# Emissivity desensitisation by a reflecting chamber plate

A hot wafer that faces a reflecting plate gets part of its own radiation back and reflects part of that again. For an opaque, grey, diffuse wafer of emissivity $\varepsilon$ and a large cold plate of reflectivity $R$, the radiation leaving the wafer is that of a surface with the effective emissivity

$$\varepsilon_{\mathrm{eff}}=\frac{\varepsilon}{1-R(1-\varepsilon)},$$

whose relative sensitivity to a drift of $\varepsilon$ is

$$S=\frac{\partial\ln\varepsilon_{\mathrm{eff}}}{\partial\ln\varepsilon}=\frac{1-R}{1-R+R\varepsilon}.$$

This page derives both results from a radiation balance. It then works out what they imply for a pyrometer reading and for the temperature of a wafer heated with a fixed flux.

## 1. Premises and conventions

The results hold under the following premises.

1. **Geometry.** The wafer face and the plate are parallel planes of unlimited extent. This is the meaning of "large": the gap has no edge through which radiation could enter or leave.
2. **Wafer.** The wafer is opaque and has a uniform temperature $T_w$ and a uniform emissivity $0<\varepsilon\le 1$. It is *grey*, meaning that $\varepsilon$ does not depend on wavelength. It is *diffuse*, meaning that $\varepsilon$ does not depend on direction and that reflected radiation leaves with the same radiance in all directions.
3. **Plate.** The plate is opaque and has a uniform temperature $T_p<T_w$. It reflects a fraction $0\le R<1$ of the incident power, whatever the position, wavelength and direction of incidence. The reflection may be specular, diffuse or a mixture of the two.
4. **Gap.** The gap is much wider than the wavelengths of the thermal radiation, which is treated by ray optics. The gas between the surfaces has refractive index 1 and does not absorb, emit or scatter.
5. **State.** The radiation field is steady and each surface is in local thermal equilibrium. Reflection leaves the wavelength unchanged, and neither $\varepsilon$ nor $R$ depends on temperature.
6. **Cold plate.** "Cold" means that the plate's own emission is set to zero. We first solve the balance with this emission included, so that the term dropped by this premise is known.

*Emissivity drift* means a change of $\varepsilon$ at fixed $R$, taken as a sequence of steady states. In the model it represents the effect of a film growing on the face that looks at the plate during chemical vapour deposition. The reference case without a reflector is $R=0$, a black plate.

We use three fluxes, each a power per unit area integrated over wavelength and over a hemisphere. Subscripts $w$ and $p$ denote wafer and plate.

- The **irradiation** $G$ is the flux arriving at a surface.
- The **radiosity** $J$ is the flux leaving a surface, emitted and reflected parts together.
- The **black-body emissive power** $E$ is given by the Stefan–Boltzmann law, with $\sigma$ the Stefan–Boltzmann constant:

$$E_w=\sigma T_w^4,\qquad E_p=\sigma T_p^4. \tag{1}$$

The net radiative flux $q$ is counted positive from wafer to plate.

## 2. The radiation balance

**Surface properties.** By Kirchhoff's law, a surface in local thermal equilibrium has equal absorptivity and emissivity at each wavelength and in each direction. The wafer's emissivity depends on neither, so the wafer absorbs the fraction $\varepsilon$ of any radiation that reaches it. Being opaque, it transmits nothing and reflects the remaining fraction $1-\varepsilon$. By the same argument the plate absorbs the fraction $1-R$ and has the emissivity $\varepsilon_p=1-R$.

**Transport across the gap.** Every ray that leaves one plane strikes the other (premise 1) and loses no power on the way (premise 4). The system is unchanged by a shift parallel to the planes, so the fluxes do not depend on position. The flux leaving one surface therefore equals the flux arriving at the other:

$$G_p=J_w,\qquad G_w=J_p. \tag{2}$$

For the wide gap of premise 4, the width does not appear in (2). Neither does the angular distribution of the light reflected by the plate, since all of that light reaches the wafer and is absorbed there in the same proportion for every direction. This is why specular and diffuse plates give the same result.

**Balance at each surface.** The wafer's radiosity is its emission $\varepsilon E_w$ plus the reflected flux $(1-\varepsilon)G_w$. The plate's radiosity is its emission $(1-R)E_p$ plus the reflected flux $RG_p$. With (2),

$$J_w=\varepsilon E_w+(1-\varepsilon)J_p, \tag{3}$$

$$J_p=(1-R)E_p+RJ_w. \tag{4}$$

These are two linear equations for the two unknown radiosities.

## 3. The effective emissivity

Insert (4) into (3):

$$J_w=\varepsilon E_w+(1-\varepsilon)(1-R)E_p+R(1-\varepsilon)J_w.$$

Moving the last term to the left gives

$$DJ_w=\varepsilon E_w+(1-\varepsilon)(1-R)E_p,$$

where we have defined

$$D=1-R(1-\varepsilon)=1-R+R\varepsilon. \tag{5}$$

The first form of $D$ shows that $D\le 1$. Subtracting $\varepsilon$ from the second form gives

$$D-\varepsilon=(1-R)(1-\varepsilon)\ge 0. \tag{6}$$

Hence $0<\varepsilon\le D\le 1$, and we may divide by $D$. By (6) the coefficient of $E_p$ then becomes $(D-\varepsilon)/D=1-\varepsilon/D$, so that

$$J_w=\varepsilon_{\mathrm{eff}}E_w+(1-\varepsilon_{\mathrm{eff}})E_p, \tag{7}$$

with

$$\boxed{\;\varepsilon_{\mathrm{eff}}=\frac{\varepsilon}{D}=\frac{\varepsilon}{1-R(1-\varepsilon)}\;} \tag{8}$$

For a cold plate, (7) reduces to $J_w=\varepsilon_{\mathrm{eff}}\sigma T_w^4$. This fixes the meaning of the effective emissivity: it is the radiosity of the wafer divided by that of a black body at the wafer's temperature.

The bounds on $D$ give $\varepsilon\le\varepsilon_{\mathrm{eff}}\le 1$. At $R=0$ we recover $\varepsilon_{\mathrm{eff}}=\varepsilon$. As $R\to1$, $D$ tends to $\varepsilon$ and $\varepsilon_{\mathrm{eff}}$ tends to 1, so the wafer appears black whatever its own emissivity.

The cold-plate premise drops the second term of (7). The ratio of that term to the first is

$$\eta=\frac{(1-\varepsilon_{\mathrm{eff}})E_p}{\varepsilon_{\mathrm{eff}}E_w}=\frac{(1-R)(1-\varepsilon)}{\varepsilon}\left(\frac{T_p}{T_w}\right)^4. \tag{9}$$

### The same result as a sum over reflections

Follow the flux $\varepsilon E_w$ emitted by the wafer towards a cold plate. The plate returns the fraction $R$ of it, and the wafer reflects the fraction $1-\varepsilon$ of what returns. One round trip thus multiplies the outgoing flux by

$$\rho=R(1-\varepsilon),\qquad 0\le\rho<1.$$

The radiosity is the sum of the contributions that have made $n=0,1,2,\dots$ round trips. The first $N$ of them form a finite geometric series,

$$\varepsilon E_w\sum_{n=0}^{N-1}\rho^{\,n}=\varepsilon E_w\,\frac{1-\rho^N}{1-\rho}.$$

Since $\rho<1$, the term $\rho^N$ vanishes as $N\to\infty$. The sum tends to $\varepsilon E_w/(1-\rho)$, which is (8) because $1-\rho=D$. The factor $1/D$ is therefore the gain from repeated reflection.

## 4. The net heat flux

The net flux is what leaves the wafer minus what arrives at it. Using (2) and then (4),

$$q=J_w-J_p=(1-R)(J_w-E_p).$$

Equation (7) gives $J_w-E_p=\varepsilon_{\mathrm{eff}}(E_w-E_p)$, and so

$$q=\varepsilon_{\mathrm{net}}\,\sigma\left(T_w^4-T_p^4\right), \tag{10}$$

where

$$\varepsilon_{\mathrm{net}}=(1-R)\,\varepsilon_{\mathrm{eff}}=\left(\frac1\varepsilon+\frac1{\varepsilon_p}-1\right)^{-1}. \tag{11}$$

The last form follows from $D/[\varepsilon(1-R)]=1/\varepsilon+R/(1-R)$ and $R/(1-R)=1/\varepsilon_p-1$. For a cold plate $q=\varepsilon_{\mathrm{net}}\sigma T_w^4$, and the term dropped is the fraction $(T_p/T_w)^4$ of the term kept.

The two coefficients describe different quantities. The coefficient $\varepsilon_{\mathrm{eff}}$ sets how bright the wafer looks, and $\varepsilon_{\mathrm{net}}$ sets how much heat it loses. Because $D\ge 1-R$, we have $\varepsilon_{\mathrm{net}}\le\varepsilon\le\varepsilon_{\mathrm{eff}}$. At a given wafer temperature, the reflector raises the radiosity and lowers the heat loss.

## 5. Sensitivity to emissivity drift

Define the relative sensitivity $S$ as the fractional change of $\varepsilon_{\mathrm{eff}}$ per fractional change of $\varepsilon$, at fixed $R$. The logarithm of (8) is

$$\ln\varepsilon_{\mathrm{eff}}=\ln\varepsilon-\ln D.$$

From (5), $\partial D/\partial\varepsilon=R$. With $\partial/\partial\ln\varepsilon=\varepsilon\,\partial/\partial\varepsilon$ we obtain

$$S=1-\frac{R\varepsilon}{D}=\frac{D-R\varepsilon}{D}.$$

The numerator is $1-R$, which gives the second main result:

$$\boxed{\;S=\frac{\partial\ln\varepsilon_{\mathrm{eff}}}{\partial\ln\varepsilon}=\frac{1-R}{1-R+R\varepsilon}\;} \tag{12}$$

The factor $1-R$ in (11) does not depend on $\varepsilon$, so $\varepsilon_{\mathrm{net}}$ has the same relative sensitivity $S$.

### Why the sensitivity falls

Since $\varepsilon/D=\varepsilon_{\mathrm{eff}}$, the intermediate form of $S$ above can be written

$$S=1-R\,\varepsilon_{\mathrm{eff}}=\frac{E_w-G_w}{E_w}. \tag{13}$$

The second equality uses $G_w=RJ_w=R\varepsilon_{\mathrm{eff}}E_w$ for a cold plate. Thus $S$ is the fraction by which the irradiation of the wafer falls short of black-body radiation at the wafer's own temperature.

Equation (3) shows the mechanism. A rise $d\varepsilon$ adds $E_w\,d\varepsilon$ to the emitted flux and, at fixed irradiation, removes $G_w\,d\varepsilon$ from the reflected flux. The remainder $(E_w-G_w)\,d\varepsilon$ is multiplied by the reflection gain $1/D$, so that $dJ_w=(E_w-G_w)\,d\varepsilon/D$. Dividing by $J_w=\varepsilon E_w/D$ returns (13). The reflector brings $G_w$ closer to $E_w$, and the changes in emission and reflection then cancel more fully.

### Dependence on the two surfaces

Differentiating (12) by the quotient rule, and using (6) in the first case, gives

$$\frac{\partial S}{\partial R}=-\frac{\varepsilon}{D^2},\qquad \frac{\partial S}{\partial\varepsilon}=-\frac{R(1-R)}{D^2}. \tag{14}$$

The first derivative is negative. As $R$ rises from 0 towards 1, $S$ therefore falls steadily from 1 towards 0, and any $R>0$ gives $S<1$. The second derivative shows that, for a given reflector, a wafer of lower emissivity is the more sensitive one. The bounds $\varepsilon\le D\le1$ also give

$$1-R\le S\le\frac{1-R}{\varepsilon}.$$

The sensitivity cannot be brought below the plate's own emissivity $1-R$.

How well must the plate reflect before the sensitivity becomes small? The plot shows $S$ from (12) against $R$ for three assumed wafer emissivities, together with the lower bound $1-R$, which a black wafer attains. All curves fall from 1 at $R=0$ towards 0 as $R\to1$, but the lower the emissivity, the more of that fall is left to reflectivities close to 1.

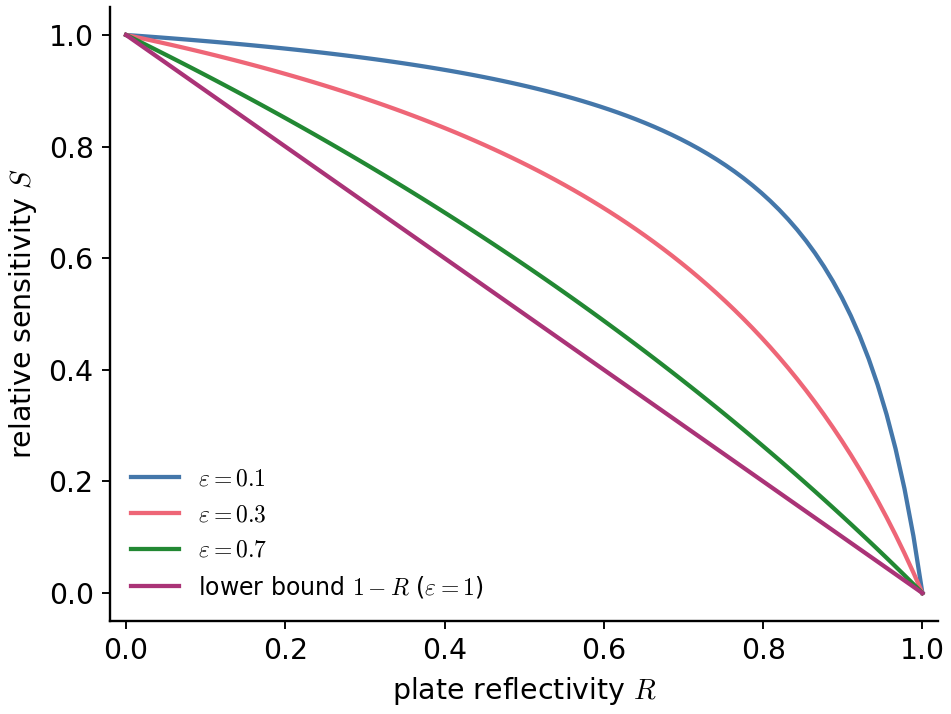

## 6. A drift of finite size

Let the emissivity change from $\varepsilon_0$ to $\varepsilon_1$, with relative drift $\delta=(\varepsilon_1-\varepsilon_0)/\varepsilon_0$. Write $D_0$ and $D_1$ for the corresponding values of (5), and $r$ for the ratio of the final to the initial effective emissivity. Then

$$r-1=\frac{\varepsilon_1D_0}{\varepsilon_0D_1}-1=\frac{\varepsilon_1D_0-\varepsilon_0D_1}{\varepsilon_0D_1}.$$

In the numerator the two terms $R\varepsilon_0\varepsilon_1$ cancel, leaving $(1-R)(\varepsilon_1-\varepsilon_0)$. Hence

$$r-1=\frac{1-R}{D_1}\,\delta=S(\varepsilon_1)\,\delta. \tag{15}$$

No expansion in $\delta$ has been made. The sensitivity formula therefore covers a finite drift, provided that $S$ is evaluated at the *final* emissivity.

Equation (15) yields a design condition. Suppose that $S$ must not exceed a target $S_*$, with $0<S_*<1$, while the emissivity stays at or above $\varepsilon_{\min}$. By (14), $S$ is largest at $\varepsilon_{\min}$, so the requirement is $1-R\le S_*(1-R+R\varepsilon_{\min})$. Collecting the terms in $R$ gives

$$R\ge R_{\min}=\frac{1-S_*}{1-S_*+S_*\varepsilon_{\min}}. \tag{16}$$

A plate that meets (16) ensures $|r-1|\le S_*|\delta|$ for every drift within that range.

## 7. Consequences for temperature

### Reading of a pyrometer

We add the premise that a pyrometer views the wafer at a single wavelength $\lambda$, through an opening in the plate that does not disturb the radiation field. The wafer temperature $T_w$ is held fixed during the drift.

A black body has the spectral radiance given by Planck's law,

$$B_\lambda(T)=\frac{2hc^2}{\lambda^5}\,\frac{1}{\exp(c_2/\lambda T)-1},\qquad c_2=\frac{hc}{k_B}, \tag{17}$$

where $h$ is Planck's constant, $c$ the speed of light and $k_B$ Boltzmann's constant. A radiance $L$ that is the same in all directions carries the flux $2\pi L\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\pi L$, with $\theta$ measured from the surface normal.

Both surfaces are grey and reflection preserves wavelength, so (3) and (4) hold at each wavelength with $E$ replaced by $\pi B_\lambda$. The wafer is diffuse, so its radiance is its radiosity divided by $\pi$. With a cold plate, the pyrometer therefore receives the spectral radiance $\varepsilon_{\mathrm{eff}}B_\lambda(T_w)$. The relative size $\eta_\lambda$ of the dropped plate term is (9) with $(T_p/T_w)^4$ replaced by $B_\lambda(T_p)/B_\lambda(T_w)$.

Let the instrument be set to the initial effective emissivity and keep that setting. After the drift it reports the temperature $T_r$ at which the old emissivity would produce the new signal:

$$B_\lambda(T_r)=r\,B_\lambda(T_w).$$

With $x=c_2/(\lambda T_w)$, Planck's law turns this into $\exp(c_2/\lambda T_r)-1=(e^x-1)/r$. Taking the logarithm and solving for $T_r$,

$$T_r=\frac{x\,T_w}{\ln\left[1+(e^x-1)/r\right]}. \tag{18}$$

At $r=1$ the logarithm equals $x$ and its derivative with respect to $r$ is $-(1-e^{-x})$. For a small drift $dr=S\,d\ln\varepsilon$, and therefore

$$dT_r=T_w\,\frac{1-e^{-x}}{x}\,S\,d\ln\varepsilon. \tag{19}$$

A falling emissivity makes the pyrometer read low. At the same wavelength and wafer temperature, the reflector multiplies the first-order error by $S$.

### Wafer heated with a fixed flux

Now suppose instead that the heater holds the net radiative flux $q$ through this face constant, and that the wafer temperature is free to adjust. For a cold plate, (10) requires $\varepsilon_{\mathrm{net}}T_w^4$ to stay constant. If $\varepsilon_{\mathrm{net}}$ changes by the factor $r_{\mathrm{net}}$, the temperature moves from $T_{w,0}$ to

$$T_{w,1}=T_{w,0}\,r_{\mathrm{net}}^{-1/4}. \tag{20}$$

At fixed $R$, (11) gives $r_{\mathrm{net}}=r$. For a small drift, (20) then becomes

$$d\ln T_w=-\tfrac14\,S\,d\ln\varepsilon. \tag{21}$$

A falling emissivity makes the wafer hotter. Compared with a black plate at the same initial wafer temperature, the first-order shift is again multiplied by $S$.

## 8. Drift of the plate

The plate's emissivity $\varepsilon_p=1-R$ may also change, now at fixed $\varepsilon$. By (6), $D=\varepsilon+\varepsilon_p(1-\varepsilon)$, so $\partial\ln D/\partial\ln\varepsilon_p=\varepsilon_p(1-\varepsilon)/D=1-\varepsilon_{\mathrm{eff}}$. Applying this to (8) and (11) gives

$$\frac{\partial\ln\varepsilon_{\mathrm{eff}}}{\partial\ln\varepsilon_p}=-(1-\varepsilon_{\mathrm{eff}}),\qquad \frac{\partial\ln\varepsilon_{\mathrm{net}}}{\partial\ln\varepsilon_p}=\varepsilon_{\mathrm{eff}}. \tag{22}$$

As $R\to1$, the pyrometer signal becomes insensitive to relative changes in the emissivity of either surface. For the heat flux, (13) and (22) show that the two sensitivities add up to

$$S+\varepsilon_{\mathrm{eff}}=1+(1-R)\,\varepsilon_{\mathrm{eff}}=1+\varepsilon_{\mathrm{net}}. \tag{23}$$

This sum exceeds 1, so the two cannot both be small. A reflector that makes the heat loss insensitive to the wafer's emissivity makes it nearly proportional to the plate's.

## 9. Numerical illustration: a silicon wafer facing a gold-coated reflector

We represent the silicon wafer by an opaque, grey, diffuse surface with an assumed emissivity $\varepsilon_0$ = 0.7, which deposition lowers to an assumed $\varepsilon_1$ = 0.6. We represent the gold-coated reflector by a plate with an assumed reflectivity $R$ = 0.95. The results below belong to this model. The wafer starts at 1200 K, the plate is at 300 K, and the pyrometer works at 900 nm, so that $x$ = 13.32.

**Size of the plate's emission.** Before the drift, the terms dropped by the cold-plate premise have the relative sizes $\eta$ = 8.4 × 10⁻⁵ in the radiosity, $\eta_\lambda$ = 9.4 × 10⁻²⁰ in the pyrometer signal and 0.39 % in the net flux. We use the cold-plate formulas from here on.

**Effective emissivity and sensitivity.** The round-trip factor is $\rho$ = 0.285, which gives $D_0$ = 0.715. Equations (8) and (12) give $\varepsilon_{\mathrm{eff}}$ = 0.979 and $S$ = 0.0699. The reflector thus divides the sensitivity to a small drift by 14.3.

**Effect of the drift.** The relative drift is $\delta$ = −14.3 %. At the final emissivity the sensitivity is $S(\varepsilon_1)$ = 0.0806, and (15) gives a change in $\varepsilon_{\mathrm{eff}}$ of −1.15 %. The table compares the reflector with a black plate at the same initial wafer temperature.

| Quantity | Black plate | Reflector |
|---|---|---|
| $\varepsilon_{\mathrm{eff}}$ before the drift, from (8) | 0.7 | 0.979 |
| $\varepsilon_{\mathrm{eff}}$ after the drift, from (8) | 0.6 | 0.968 |
| $S$ before the drift, from (12) | 1 | 0.0699 |
| Change of $\varepsilon_{\mathrm{eff}}$ in %, from (15) | −14.3 | −1.15 |
| Initial net flux in kW/m², from (10) | 82.3 | 5.76 |
| Pyrometer error $T_r-T_w$ in K, from (18) | −13.7 | −1.04 |
| Temperature shift at fixed flux in K, from (20) | 47.1 | 3.48 |

**Requirement on the plate.** To keep $S$ at or below $S_*$ = 0.1 over the whole drift, (16) requires a reflectivity of at least 0.9375, which the model plate exceeds. If the wafer keeps its initial emissivity and the reflectivity falls to an assumed 0.94, then $\varepsilon_{\mathrm{eff}}$ changes by −0.42 % and $\varepsilon_{\mathrm{net}}$ by 19.5 %. The resulting pyrometer error at fixed wafer temperature is −0.38 K, smaller in magnitude than the error that the wafer's drift causes with the reflector in place. The resulting temperature shift at fixed flux is −52.3 K, more than ten times as large in magnitude as the shift that the wafer's drift causes with the reflector in place.